K-shell ionisation by a slow, heavy ion: the scaling law and its low-velocity limit

1. The model and the result

A bare ion of charge ze, mass M, speed v and energy E = Mv²/2 passes an atom whose nucleus, of charge Ze, is fixed at the origin. We seek the cross section σ_K for removing one of the two K electrons. The electron mass is m, the Bohr radius a₀, the Bohr velocity v₀ = αc and the Rydberg energy Ry = mv₀²/2. All motion is nonrelativistic, and the interaction between ion and electron is taken to first order. At each line marked "Predict", work out the next step before reading on.

In the screened hydrogenic model the two electrons are independent. Each sees a point charge Z_K e, which allows for inner screening, and a constant potential energy (1 − θ)Z_K² Ry, which stands for the outer electrons, with 0 < θ ≤ 1. The constant shifts the levels relative to the ionisation threshold and leaves the wave functions unchanged. The orbital radius, orbital velocity and binding energy are therefore

a_K = a₀/Z_K,   v_K = Z_K v₀,   E_K = θ Z_K² Ry.

Two methods will each give the scaling law

σ_K = (σ₀/θ) F(ξ, θ),   σ₀ = 8π a₀² z²/Z_K⁴,   ξ = 2v/(θ v_K),   (1)

and the low-velocity limit

F → (2⁹/45) C(θ) ξ⁸   for ξ ≪ 1,   (2)

where C(θ) differs from 1 by at most 2.2 × 10⁻⁵. Route A is the plane-wave Born approximation (PWBA) and works with momentum transfers. Route B sends the ion along a straight line and works with time and impact parameter.

In the derivations, lengths are in units of a_K, velocities in units of v_K and energies in units of 2Z_K² Ry, so that ħ = m = 1. The speed of the ion is u = v/v_K = θξ/2. With the electron at r and the ion at R, the perturbation is

V = −γ/|r − R|,   γ = z/Z_K.

The energy given to the electron is written W Z_K² Ry, which is W/2 in these units. Ionisation means W ≥ θ. Both routes will meet the ratio of energy transfer to speed,

q₀ = W/(2u) = W/(θξ).   (3)

Since W ≥ θ, it obeys

q₀ ≥ 1/ξ,   q₀²/W ≥ 1/(θξ²).   (4)

For small ξ, then, q₀² is large compared with both 1 and W for every ionising transition.

2. The wave functions near the nucleus

The initial state is ψ_i = exp(−r)/√π. The final states ψ_f have definite W and definite angular momentum l. They solve the same Schrödinger equation as ψ_i at a different energy and are orthogonal to it. The final s state, called ψ_W and taken real, is the solution regular at r = 0 of

ψ″ + (2/r)ψ′ + (2/r + W − 1)ψ = 0.

For W < 1 this solution grows no faster than a power of r times exp(r√(1 − W)), so its product with ψ_i still decays exponentially.

Predict: does the logarithmic slope of ψ_W at the nucleus depend on W?

It does not. The two terms containing 1/r must cancel at the origin, which gives ψ′(0) = −ψ(0) for any W. The initial state has the same cusp. The transition density g = ψ_W ψ_i thus begins as

g(r) = g₀(1 − 2r + …),   g₀ = ψ_W(0)/√π.   (5)

The series converges for all r. In the equation for ψ, W links coefficients two powers apart, so the coefficient of rⁿ in g/g₀ is a polynomial in W of degree at most n/2.

The final states are normalised per unit interval of W. For W > 1 put k = √(W − 1). Free waves have k² dk/(2π²) = k dW/(4π²) states per unit volume. The attractive Coulomb field multiplies their density at the nucleus by the Sommerfeld factor (2π/k)/[1 − exp(−2π/k)]. States with l > 0 vanish at the origin, so the product of these two factors, per unit W, is ψ_W(0)².

For θ ≤ W < 1 the electron escapes although its hydrogenic energy is negative. Here the model takes the hydrogenic levels W = 1 − 1/n² and spreads each over its spacing dW/dn = 2/n³.

Predict: an ns level has ψ(0)² = 1/(πn³). What is the density per unit W?

It is 1/(2π), independent of n, and it joins the value for W > 1 continuously at k = 0. Both ranges are covered by

ψ_W(0)² = S(W)/(2π),   g₀² = S(W)/(2π²),   (6)

with S = 1 for W ≤ 1 and S = 1/[1 − exp(−2π/k)] for W > 1.

3. Route A: plane waves and momentum transfer

Step A1. The Born cross section

The ion has mass μ = M/m. It enters as a plane wave of momentum p = μu and leaves as one of momentum p′, and q is the vector difference of the two momenta. Its interaction with the nucleus does not contain the electron coordinate, so orthogonality removes that interaction from the first-order amplitude. What remains follows from the Fourier transform of the Coulomb potential,

∫ exp(iq·R)/|r − R| d³R = (4π/q²) exp(iq·r).

Define the form factor and its square summed over the final states of given W:

T_f(q) = ∫ ψ_f* exp(iq·r) ψ_i d³r,   G(q, W) = Σ_f |T_f|².

The sum includes all orientations, so G does not depend on the direction of q. The first Born formula for one electron reads

d²σ/(dW dΩ) = (p′/p) (μ/2π)² (4πγ/q²)² G.

Predict: trade the scattering angle for q. Does the mass of the ion survive?

For a scattering angle χ we have q² = p² + p′² − 2pp′ cos χ, and hence dΩ = 2πq dq/(pp′). The mass then appears in the combination μ²/p² = 1/u² and drops out of the integrand. With a factor 2 for the two electrons,

dσ_K/dW = 16π (γ/u)² ∫ G(q, W) dq/q³.   (7)

Step A2. The limits

The momentum transfer runs from p − p′ to p + p′. Energy conservation gives p² − p′² = μW.

Predict: what do the two limits become for a heavy ion at fixed speed?

The lower limit is p − p′ = μW/(p + p′). As μ → ∞ it tends to W/(2u), which is q₀. The upper limit grows without bound, and so does the largest available energy transfer. We take this heavy-ion limit from here on.

Step A3. The scaling law

Restore the unit of area a_K² = a₀²/Z_K², and insert γ = z/Z_K and u = θξ/2. The prefactor of (7) becomes

64π a₀² z²/(Z_K⁴ θ² ξ²) = (σ₀/θ) · 8/(θξ²).

Integration over W gives (1), with

F(ξ, θ) = [8/(θξ²)] ∫_θ^∞ dW ∫_q₀^∞ G(q, W) dq/q³.   (8)

The scaled wave functions contain neither z nor Z_K, and q₀ is fixed by W, θ and ξ. So F is a function of ξ and θ alone, which proves the scaling law.

Step A4. The form factor at large q

By (4), a slow ion samples G where q² is much larger than 1 and W.

Predict: with what power of q does the form factor fall, and which feature of g sets its coefficient?

For the s state, the angular integration leaves

T = (4π/q) ∫₀^∞ h(r) sin(qr) dr,   h = r g(r).

Integrate by parts repeatedly. Nothing comes from infinity, where h decays, and the origin gives

∫₀^∞ h sin(qr) dr = h(0)/q − h″(0)/q³ + h⁗(0)/q⁵ − …

From (5), h = g₀(r − 2r² + …), so h(0) = 0 and h″(0) = −4g₀. The leading term is therefore set by the cusp:

T → 16π g₀/q⁴.   (9)

The next term involves the r³ coefficient of g, which is linear in W. Its relative size is of order 1/q² or W/q², and by (4) both are of order ξ².

A final state of angular momentum l starts as r^l and pairs with the spherical Bessel function j_l in the plane wave. Its radial integral is built from

∫₀^∞ r^(l+2) exp(−λr) j_l(qr) dr = 2λ (2q)^l (l + 1)!/(q² + λ²)^(l+2)

and from derivatives of this with respect to λ, which supply the higher powers of r. None of these falls more slowly than q^(−l−4). States with l ≥ 1 thus enter G at order q⁻¹⁰ or beyond, and the s state gives the leading term. Squaring (9) and using (6),

G → 2⁸π² g₀²/q⁸ = 2⁷ S(W)/q⁸.   (10)

Step A5. The two integrals

Predict: count the powers of ξ in (8) before integrating.

The q integral gives ten powers and the prefactor removes two. In full,

∫_q₀^∞ 2⁷ S dq/q¹¹ = 2⁶ S/(5q₀¹⁰).

With q₀ from (3), equation (8) becomes

F → (2⁹/5) θ⁹ ξ⁸ ∫_θ^∞ S(W) dW/W¹⁰.   (11)

Write S = 1 + (S − 1). The first part integrates to 1/(9θ⁹), which cancels the θ⁹ and turns 2⁹/5 into 2⁹/45. The second part vanishes for W ≤ 1, so its integral does not depend on θ. This is the limit (2), with

C(θ) = 1 + c₁θ⁹,   c₁ = 9 ∫₁^∞ dW/{W¹⁰ [exp(2π/k) − 1]} = 2.2 × 10⁻⁵.

Since θ ≤ 1, the limit is (2⁹/45)ξ⁸ to within the fraction c₁, whatever the outer screening.

Predict: how does σ_K now depend on E and on Z_K?

Use ξ = 2v/(θZ_K v₀) and (v/v₀)² = mE/(M Ry) in (1) and (2):

σ_K → (2²⁰π/45) C(θ) a₀² z² [mE/(M Ry)]⁴/(Z_K¹² θ⁹).   (12)

The cross section grows as E⁴ and, at fixed θ, falls as Z_K⁻¹².

4. Route B: a charge on a straight line

This route starts again from sections 1 and 2 and takes no result from Route A.

Step B1. The transition amplitude

The ion is now a classical source moving at constant speed along a line at impact parameter b. Its coordinate along the line is x = ut, and its distance from the nucleus is R = √(b² + x²). The matrix element of the perturbation is −γU_f, where

U_f(R) = ∫ ψ_f* ψ_i d³r/|r − R|

is the potential that the transition density produces at the position of the ion. First-order time-dependent perturbation theory gives the amplitude

a_f = iγ ∫ exp(iWt/2) U_f dt = i(γ/u) A_f,

A_f = ∫ exp(iq₀x) U_f dx,   (13)

with both integrals over the whole real axis. Here q₀ appears as the rate at which the phase advances with distance.

Predict: over what distance does the phase advance by one radian for the smallest ionising transfer?

The distance is 1/q₀ at W = θ, which is ξ. In ordinary units it is the adiabatic radius

r_ad = ħv/E_K = ξ a_K.   (14)

The variable ξ is thus the adiabatic radius measured in K-shell radii.

Step B2. The scaling law

Add the probabilities of the two electrons, sum over final states and integrate over the plane of impact parameters:

σ_K = a_K² · 2(γ/u)² ∫_θ^∞ dW ∫₀^∞ 2πb db Σ_f |A_f|².

Inserting a_K = a₀/Z_K, γ = z/Z_K and u = θξ/2 gives the form (1), with

F(ξ, θ) = [2/(θξ²)] ∫_θ^∞ dW ∫₀^∞ b db Σ_f |A_f|².   (15)

Each A_f depends on b, W and q₀ and contains neither z nor Z_K. This proves the scaling law a second time.

Step B3. The potential of the transition density

For the s state, U is spherically symmetric and obeys Poisson's equation ∇²U = −4πg. By orthogonality the total charge of g is zero, so U decays exponentially at large R.

Predict: use ∇²Rⁿ = n(n + 1)Rⁿ⁻² and (5) to find U near the nucleus. What is the lowest odd power of R?

The constant in g produces R², and the cusp produces R³:

U = U(0) − (2π/3) g₀R² + (2π/3) g₀R³ + …   (16)

A term linear in R would need a source proportional to 1/R, which g lacks. Like the series for g, this one converges for all R.

Step B4. The integral along the path

Predict: which of the three terms in (16) controls A when q₀ is large?

Treat x as complex. Even powers of R are polynomials in x and have no singularity. Odd powers have branch points at x = ±ib. Draw a cut along x = iw with w > b, and push the path of (13) into the upper half-plane. There U grows no faster than a power times exp(√W Im x). The factor exp(iq₀x) overcomes this growth, because q₀ > √W by (4) when θξ² < 1.

The path ends up running down the left side of the cut and up the right side. The even part of U takes the same value on both sides and cancels. The leading contribution therefore comes from the third term, R³.

Put s = √(w² − b²). On the right of the cut R = is and R³ = −is³, and on the left R³ = +is³. With dx = i dw, the R³ term contributes its coefficient times

2 ∫_b^∞ exp(−q₀w) (w² − b²)^(3/2) dw = 6b² K₂(q₀b)/q₀².

The equality is the integral representation of the modified Bessel function K₂. Multiplying by 2πg₀/3 and writing y = q₀b,

A → 4π g₀ y² K₂(y)/q₀⁴.   (17)

The function y²K₂(y) tends to 2 at y = 0 and decays exponentially at large y. Both b and s are therefore of order 1/q₀ where the integrand matters. The R⁵ term of U, whose coefficient is linear in W, is then smaller by a factor of order 1/q₀² or W/q₀², that is, of order ξ².

For a final state with l ≥ 1, the transition density and its potential each have the form of a harmonic polynomial of degree l times a power series in the radius. The lowest odd power in the series for the potential is again R³. The polynomial adds l powers of a length of order 1/q₀, so these states contribute to the probability at higher order in ξ.

Keeping the s state and using (6),

Σ_f |A_f|² → 8 S(W) y⁴ K₂(y)²/q₀⁸.   (18)

Step B5. The integral over impact parameters

Predict: how many powers of ξ come from the probability of ionisation, and how many from the area in which it acts?

At fixed y the probability carries (γ/u)² q₀⁻⁸, which is proportional to ξ⁶. The area is of order 1/q₀², which is proportional to ξ². Together they make ξ⁸.

For the coefficient we need the integral of y⁵K₂². The recurrences (y³K₃)′ = −y³K₂ and K₂′ = −K₃ + 2K₂/y give

d/dy [y⁶(K₂² − K₃²)] = 10 y⁵K₂².

The bracket vanishes at infinity. It tends to −64 at the origin, where y³K₃ → 8. Hence

∫₀^∞ y⁵ K₂² dy = 32/5,   ∫₀^∞ b db Σ_f |A_f|² → 2⁸ S/(5q₀¹⁰).

Insert this in (15), with q₀ = W/(θξ):

F → (2⁹/5) θ⁹ ξ⁸ ∫_θ^∞ S(W) dW/W¹⁰ = (2⁹/45) C(θ) ξ⁸.

The remaining integral is the one that defines C(θ), so Route B gives the limit (2) with the same coefficient, and with it the E⁴ law.

The antiderivative also locates the collisions that ionise. At fixed W, the share of the cross section from impact parameters beyond y/q₀ is y⁶(K₃² − K₂²)/64. It equals one half at y = 1.60. Since 1/q₀ does not exceed the adiabatic radius, at least half of the low-velocity cross section comes from b < 1.60 r_ad.

5. A worked case: 2 MeV protons on silver

Take z = 1 and Z = 47. For the model atom we assume Z_K = Z − 0.3 and θ = 0.85. The numbers below rest on these two assumed parameters and are results of the model.

Screened charge: Z_K = 46.7
Binding energy: E_K = 25.2 keV
Proton speed: v = 8.95 v₀
Scaled speed: ξ = 0.451
K-shell radius: a_K = 1.13 pm
Adiabatic radius: r_ad = 0.511 pm
Scale of the cross section: σ₀ = 1.48 × 10⁻²² cm²

The limit (2) gives F = 0.0194 and σ_K = 3.38 × 10⁻²⁴ cm².

Predict: the corrections are of relative order ξ². Is this ξ small enough for the limit to be used?

To decide, we need G at all q. For a nonrelativistic hydrogenic 1s state it is given by Bethe's formula, in which Q = q²:

G = 2⁷ S Φ Q(Q + W/3)/[(Q − W)² + 4Q]³.   (19)

For W > 1, Φ = exp{−(2/k) arctan[2k/(Q + 2 − W)]}, with the angle taken between 0 and π. For W < 1 the continuation is Φ = exp{−(2/κ) artanh[2κ/(Q + 2 − W)]}, with κ = √(1 − W).

At large Q, the factor Q + W/3 contributes a relative correction W/(3Q), the denominator contributes (6W − 12)/Q, and Φ contributes −4/Q. Thus

G = (2⁷ S/q⁸) [1 + (19W/3 − 16)/q² + …],

whose first term is (10). Insert this in (8), with S set to 1. The q integral replaces 1/q² by 5/(6q₀²). The W integral, with weight W⁻¹⁰, replaces 1/q₀² by 9ξ²/11 and W/q₀² by 9θξ²/10. The result is

F ≈ (2⁹/45) ξ⁸ (1 − βξ² + …),   β = 120/11 − 19θ/4.   (20)

Beyond the leading order, F therefore depends on θ as well as on ξ. In the example β = 6.87 and βξ² = 1.40. The correction exceeds the leading term, so (8) has to be integrated with the full form (19).

Numerical integration at the assumed θ gives these ratios of F to (2⁹/45)ξ⁸:

ξ = 0.1: ratio 0.934
ξ = 0.2: ratio 0.767
ξ = 0.451: ratio 0.305

The PWBA result for the protons of the example is F = 0.00592 and σ_K = 1.03 × 10⁻²⁴ cm². The limiting law is larger by a factor of 3.28.

Predict: is the local energy exponent above or below 4?

Differentiate (8) with respect to ln ξ², which differs from ln E by a constant. The prefactor gives −1, and the lower limit q₀ gives the rest:

d ln σ_K/d ln E = −1 + (4θ/F) ∫_θ^∞ G(q₀, W) dW/W².

With the limiting forms (10) and (11) this is −1 + 5 = 4. With (19), at the ξ of the example, it is 2.98, which is below 4.

6. What each route assumes

Premises common to both

The electrons are independent and nonrelativistic, and their initial and final states belong to one screened hydrogenic potential with a fixed point nucleus. The states with θ ≤ W < 1 are normalised by spreading the hydrogenic levels. The coupling γ = z/Z_K is kept to first order, so the ion does not alter the binding energy or the orbital during the passage.

The scaling law (1) needs no expansion in ξ. The limit (2) adds ξ ≪ 1, which (20) sharpens to βξ² ≪ 1. In both routes the eighth power comes from the Coulomb cusp (5): it gives the q⁻⁴ tail in Route A and the R³ term in Route B.

Premises of Route A

The ion is a quantum particle with no assigned path, and energy and momentum transfer are linked by the conservation law of Step A2. Its waves are plane, so the field of the nucleus does not distort them. The heavy-ion limit replaces p − p′ by q₀ and the upper limits by infinity. This treats the energy loss as a small fraction of E. The weight W⁻¹⁰ in (11) concentrates the loss near E_K, so the condition is

E_K/E = 4m/(Mθξ²) ≪ 1.

Premises of Route B

The ion follows a prescribed classical path at constant speed. To define such a path on the scale r_ad, its reduced wavelength must be much shorter than r_ad. The ratio of the two is ħ/(Mv r_ad) = E_K/(2E). Constant speed likewise requires E_K ≪ E, so both demands reproduce the condition of Route A.

The path is also straight. A Rutherford orbit about the bare nucleus has its closest approach at d + √(d² + b²), where d = zZe²/(4πε₀Mv²). Replacing this distance by b, for b of order r_ad, requires

d/r_ad = 4zZm/(Z_K θ² M ξ³) ≪ 1.

Predict: do these two descriptions of the ion give different functions F when ξ is not small?

They give the same function. The potential U_f has the Fourier transform 4πT_f/q², and the integral over x in (13) fixes the component of q along the path at q₀. So A_f is a two-dimensional Fourier transform over the transverse part of q. Parseval's theorem, with 2πq dq as the transverse area element, gives

∫₀^∞ b db Σ_f |A_f|² = 4 ∫_q₀^∞ G dq/q³,

which turns (15) into (8). The plane waves of Route A and the straight line of Route B thus amount to the same premise for a heavy ion.

The premises in the worked case

For the protons of section 5, γ = 0.0214, E_K/E = 0.0126 and d/r_ad = 0.0331. The last two ratios grow as the ion slows down, and reach 1 at ξ = 0.0506 and ξ = 0.145 respectively. The E⁴ law requires both ratios and βξ² to be small. As ξ increases, d/r_ad falls and βξ² rises, and for these protons the two are equal at ξ = 0.213. At every ξ one of them is therefore at least 0.31, so in this example the E⁴ law is a formal limit of the model.

The falling line d/r_ad and the rising line βξ² cross at a height of 0.31 and leave no range of ξ in which both are small, while E_K/E stays below d/r_ad over the range shown. The three quantities are plotted against ξ on logarithmic axes for protons on silver, with Z_K = 46.7 and θ = 0.85 held fixed. The 2 MeV protons lie to the right of the crossing, where deflection and energy loss are small but βξ² has reached 1.40.

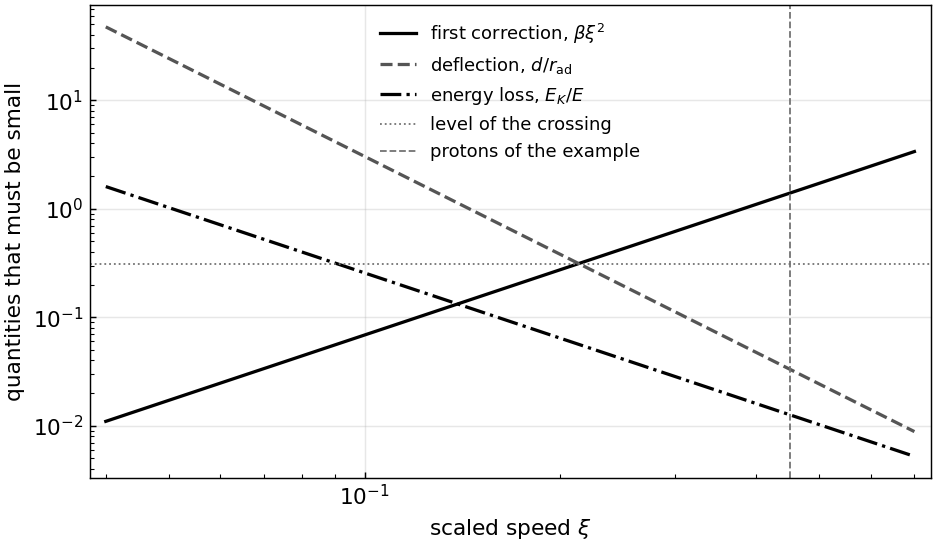

The nonrelativistic premise treats electron momenta as small compared with mc. The orbital momentum is Z_Kα = 0.341 in units of mc, and the smallest momentum transfer, ħ/r_ad, is Z_Kα/ξ = 0.756 in the same units. The latter exceeds one half, so the cross sections of section 5 are those of the nonrelativistic model atom and are not established here for silver itself.